The manuscript recommends a field near 47 V/cm for a time-of-flight sample, on the grounds that an electron packet then reaches the far contact with the smallest spread in arrival time. The support offered is the minimum of the solid blue curve in panel (b). The curves are calculated for silicon at 50 K, strained so that the electrons occupy only two valleys, with acoustic-phonon scattering alone. I accept the minimum within that model. The recommendation needs a quantity that neither panel shows.

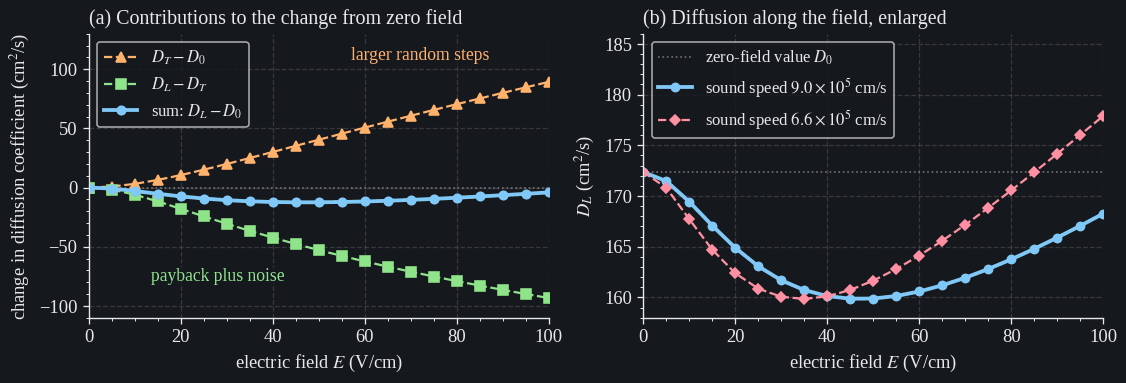

**What the minimum does establish**

$D_L$ is the diffusion coefficient along the field: after a time $t$, a packet that started narrow has a width $\sigma_z=\sqrt{2D_Lt}$. The lowest point of the curve therefore gives the narrowest packet *at a fixed time*. A contact at a fixed distance $L$ poses a different problem. A faster packet has less time to spread, and it also sweeps its width past the contact more quickly. With drift velocity $v$, the transit time is $L/v$ and the spread in arrival time is

$$\sigma_t\simeq\frac{\sigma_z}{v}=\sqrt{\frac{2D_LL}{v^3}} .$$

The diffusion coefficient enters once, the velocity three times. The missing curve is $v(E)$.

**A test with two fields**

Compare the solid blue curve at 40 and at 60 V/cm. The two points lie on opposite sides of the minimum and at nearly the same height, so diffusion gives almost no reason to prefer either. The same acoustic model gives drift velocities of $1.311\times10^6$ and $1.768\times10^6$ cm/s at these fields. Put the common height into the formula with $L=300$ µm: the arrival spread is about 2.1 ns at the lower field and 1.3 ns at the higher one. That is a reduction of more than a third between two settings that panel (b) ranks as equal.

Within the acoustic model, 60 V/cm is thus the better of these two settings for the stated purpose, and nothing singles out the minimum between them. Whether a still higher field is better can be put as a condition. Read the percentage by which the blue curve rises from 60 to 100 V/cm. Because $v$ enters as a cube, the velocity has to grow by only about a third of that percentage for the arrival to become sharper.

**Why the acoustic curves cannot settle the field**

Panel (a) shows how the shallow minimum comes about. The orange curve is the gain in diffusion across the field, $D_T-D_0$, where $D_0$ is the zero-field value: heated electrons take larger random steps. The green curve is the extra effect along the field. An electron that gets ahead has gained energy from the field. Hotter electrons drift more slowly here, so it later gives back part of its lead. The green curve also includes the smaller, opposing effect of energy noise.

The blue sum has its minimum where the orange curve climbs as steeply as the green one falls. Two nearly opposite slopes fix that position poorly. As a sensitivity test, shrink every green value by 10% and leave the orange ones alone: the minimum moves from about 47 to about 38 V/cm, and its depth drops from about 12 to 8 cm²/s.

Changes of this kind have to be considered. Silicon also has phonons of about 12 and 18.5 meV that transfer electrons between the two valleys. With commonly used couplings, which are uncertain, they already take up about 40% of the field power at 60 V/cm. They would alter the orange curve, the green curve and the velocity together, so my 10% test is no forecast of their effect. It shows only how little error the position of the minimum can tolerate.

**If the purpose is a fixed observation time**

Suppose instead that the packet is imaged at a set delay after release. Then $D_L$ alone is the right criterion, and panel (b) gives the acoustic model's answer, though the sound speed matters. The blue curve uses the value for longitudinal waves, the pink curve an average over wave types. At fixed low-field mobility, the strength of heating depends on the ratio of field to sound speed, so the pink curve is the blue one compressed towards zero field by a factor $6.6/9.0=0.73$. The minimum shifts, but its depth stays the same.

This suggests a first setting to test that does not require the sound speed to be settled: the field, above zero, at which the two curves cross. There each curve lies within 1 cm²/s of its own minimum. The benefit is modest, however. A drop in $D_L$ of about 7% from zero field narrows the packet by less than 4%, since the width goes as the square root.

**What I request**

1. State whether the detector fixes the distance or the time.
2. Repeat the calculation with the intervalley phonons before recommending any field for the real sample. The acoustic curves cannot show below which field these phonons may be ignored.
3. Choose the setting from the new curves: least $D_L$ for a fixed time, least $D_L/v^3$ for a fixed distance. The velocity can be checked by experiment, as $L$ divided by the mean transit time at each field.
4. Keep the packet dilute, below about $10^{10}$ electrons per cm³ for a 300 µm transit. In a denser packet, mutual repulsion can add to the width, and neither ranking need hold.

Until then, the text should call 47 V/cm the field of least longitudinal diffusion in the acoustic model, and drop the claim about arrival time.